# Lasher–Stern spectra without k-selection: a two-site model

## 1. Statement

Conventions: $E$ is the photon energy, $\rho_c,\rho_v$ are densities of states per volume and energy, and $f_c,f_v$ are electron occupations. One spin channel is treated. The electron and hole occupations are uncorrelated.

If every conduction state emits into every valence state with the same strength $B$, the spontaneous spectrum per volume is

$$r_{sp}(E)=B\int \rho_c(E')\,\rho_v(E'-E)\,f_c(E')\,[1-f_v(E'-E)]\,dE'.$$

Claims:

- The total rate is $Bnp$, with $B$ independent of temperature.
- For parabolic bands and nondegenerate carriers, the spectrum peaks at $E_g+2kT$ and has a full width at half maximum of about 3.4 $kT$.

The first claim appears in closed form with two sites. The second needs the square-root densities of Section 4.

## 2. Two sites

**Model of a compensated GaAs:Si emitter.** Each site $i=1,2$ carries one conduction orbital $c_i$ and one valence orbital $v_i$. The potential of the charged donors and acceptors is represented by a difference $\Delta$ between the valence site energies. The conduction orbitals are assumed to have equal site energies and to be coupled by hopping:

$$H_c=E_c+\frac{\Delta}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad H_v=\begin{pmatrix}E_v&0\\0&E_v-\Delta\end{pmatrix}.$$

**Levels.** The conduction states are $(c_1\pm c_2)/\sqrt2$, with energies $E_c$ (plus sign) and $E_c+\Delta$ (minus sign). The valence states are $v_1$ and $v_2$.

**Coupling to light.** Emission is local, through $P=\sum_i|v_i\rangle\langle c_i|$. A pair with a full upper and an empty lower state emits at the rate $A\,|\langle v|P|c\rangle|^2$, with $A$ constant.

**Matrix elements.** Each conduction state has weight 1/2 on each site, so all four pairs have $|\langle v|P|c\rangle|^2=1/2$. Here the constant matrix element is a result of the model.

**Total rate.** Let $f_0,f_1$ be the electron occupations and $h_0,h_1$ the hole occupations, each in order of increasing carrier energy. Let $n=f_0+f_1$ and $p=h_0+h_1$ be carrier numbers in this section. Then

$$R=\frac A2\,(f_0h_0+f_0h_1+f_1h_0+f_1h_1)=\frac A2\,np .$$

No distribution was assumed, so the coefficient $A/2$ does not depend on temperature.

**Spectrum.** With $E_g=E_c-E_v$, the photon energies are $E_g$, $E_g+\Delta$ (two pairs) and $E_g+2\Delta$. The joint weights are $1:2:1$, the discrete convolution of two levels with two levels. For nondegenerate carriers, with $z=e^{-\Delta/kT}$,

$$f_j=\frac{n z^j}{1+z},\qquad h_j=\frac{p z^j}{1+z},$$

and the three lines carry the fractions

$$\frac{1}{(1+z)^2},\qquad \frac{2z}{(1+z)^2},\qquad \frac{z^2}{(1+z)^2}.$$

The middle line is the strongest when $z>1/2$, that is, when $kT>\Delta/\ln 2$. The growing joint weight then outweighs the Boltzmann factor.

**Control with k-selection.** Remove the valence site difference and give the holes the same hopping matrix as the electrons:

$$H_v=E_v-\frac{\Delta}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

The level energies are unchanged, but now only states of equal symmetry couple, with strength 1. The lines at $E_g$ and $E_g+2\Delta$ remain, and for nondegenerate carriers

$$R_k=A(f_0h_0+f_1h_1)=A\,np\,\frac{1+z^2}{(1+z)^2}.$$

This coefficient falls from $A$ at $T\to0$ to $A/2$ at $T\to\infty$.

## 3. Numbers for the model

Take an assumed splitting $\Delta=$ 15 meV, with $A$ and $\Delta$ held fixed as the temperature changes.

| Quantity | 300 K | 150 K |
|---|---|---|
| $z$ | 0.560 | 0.313 |
| fraction at $E_g$ | 0.411 | 0.580 |
| fraction at $E_g+\Delta$ | 0.460 | 0.363 |
| fraction at $E_g+2\Delta$ | 0.129 | 0.0569 |
| $R/(Anp)$, no k-selection | 1/2 | 1/2 |
| $R_k/(Anp)$, k-selection | 0.540 | 0.637 |

The strongest line changes from the lowest to the middle one at 251 K. The spectrum changes with temperature; the coefficient without k-selection does not.

Temperature $T$ is varied in the plot of the two rate coefficients, $R/(Anp)$ and $R_k/(Anp)$, for nondegenerate carriers with $A$ and $\Delta=$ 15 meV held fixed. Without k-selection the coefficient stays at 1/2, while with k-selection it starts near 1 and falls towards 1/2 as the temperature rises.

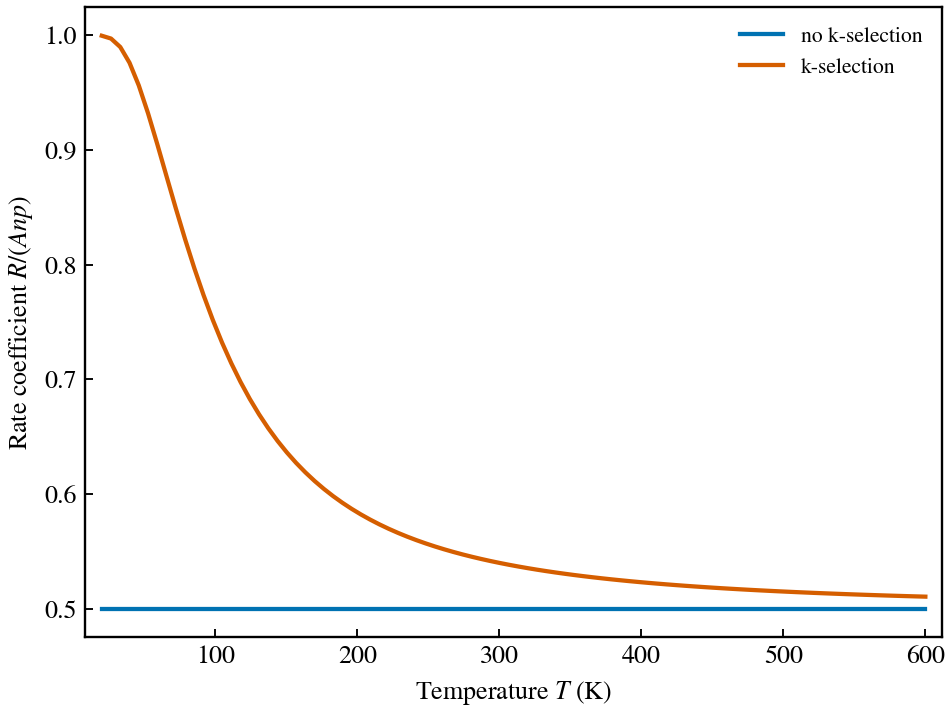

## 4. The general statement

**From two sites to N.** Let each band have $N$ orthonormal states on $N$ sites of volume $v$ each. Completeness gives $\sum_v|\langle v|P|c\rangle|^2=1$ for every $c$. If all terms are equal, each is $1/N$, and the total rate is $A/N$ times the product of the carrier numbers. Dividing by the volume $Nv$ and writing $n,p$ for densities from here on,

$$\frac{R}{Nv}=Bnp,\qquad B=Av .$$

The number of sites has dropped out.

**Any bands, any occupations.** Integrate $r_{sp}$ over $E$ and substitute $E''=E'-E$. The double integral separates:

$$\int r_{sp}\,dE=B\int\rho_cf_c\,dE'\int\rho_v(1-f_v)\,dE''=Bnp .$$

This is the factorisation of the two-site sum. It includes degenerate carriers.

**Parabolic bands.** Let $\rho_c=C_c\sqrt{E'-E_c}$, $\rho_v=C_v\sqrt{E_v-E''}$ and $\varepsilon=E-E_g\ge0$. With $x=E'-E_c$, the joint weight is

$$C_cC_v\int_0^{\varepsilon}\sqrt{x(\varepsilon-x)}\,dx=\frac{\pi}{8}\,C_cC_v\,\varepsilon^2 .$$

**Nondegenerate carriers.** With quasi-Fermi levels $F_c$ and $F_v$,

$$f_c(1-f_v)= e^{-(E'-F_c)/kT}\,e^{-(F_v-E'')/kT}=e^{-(E-F_c+F_v)/kT}.$$

The product depends on $E$ alone and leaves the integral:

$$r_{sp}(E)\propto \varepsilon^2e^{-\varepsilon/kT}.$$

**Peak.** With $u=\varepsilon/kT$, the derivative of $u^2e^{-u}$ is $u(2-u)e^{-u}$, so the maximum lies at $u=2$ and equals $4e^{-2}$.

**Width.** Half maximum requires $u^2e^{-u}=2e^{-2}$. The roots are $u=$ 0.761 and $u=$ 4.16, and their difference is 3.39.

**Cancellation of temperature.** The integrated spectrum and the carrier densities contain

$$\frac{\pi}{8}\int_0^\infty\varepsilon^2e^{-\varepsilon/kT}d\varepsilon=\frac{\pi}{4}(kT)^3=\left[\int_0^\infty\sqrt{x}\,e^{-x/kT}dx\right]^2 .$$

The factor $(kT)^3$ therefore cancels in $R/(Nv\,np)$.

**Numbers.** Take parabolic edges without band tails and the GaAs gap of 1.42 eV at 300 K (compiled value, listed by Dahvyd Wing 2021). The model peak lies at 1.472 eV, and the width is 87.8 meV.

## 5. Comparison

| | Two sites | Parabolic continuum |
|---|---|---|
| joint weight | $1:2:1$ | $(\pi/8)\,C_cC_v\,\varepsilon^2$ |
| thermal factor, nondegenerate | $z^m$ at $E_g+m\Delta$ | $e^{-\varepsilon/kT}$ |
| strongest emission | $E_g+\Delta$ if $z>1/2$ | $E_g+2kT$ |
| mean of $E-E_g$, nondegenerate | $2\Delta z/(1+z)$ | $3kT$ |
| same mean at 300 K | 10.8 meV | 77.6 meV |
| $B$ | $Av$ | $Av$ |

The convolution, the thermal factor and $B$ agree. The peak position and the mean depend on the densities of states, which differ.

**Premise on $A$.** The results above hold $A$ constant across the spectrum. If instead the momentum matrix element and the refractive index are constant, the rate of a pair is proportional to the photon energy: $A=A_gE/E_g$, where $A_g$ is the value at the gap. Averaging over the nondegenerate parabolic spectrum gives

$$B=A_gv\left(1+\frac{3kT}{E_g}\right).$$

At 300 K the bracket is 1.05. Temperature independence of $B$ thus rests on two premises: equal strength for all pairs, and a prefactor that varies neither with photon energy nor with temperature.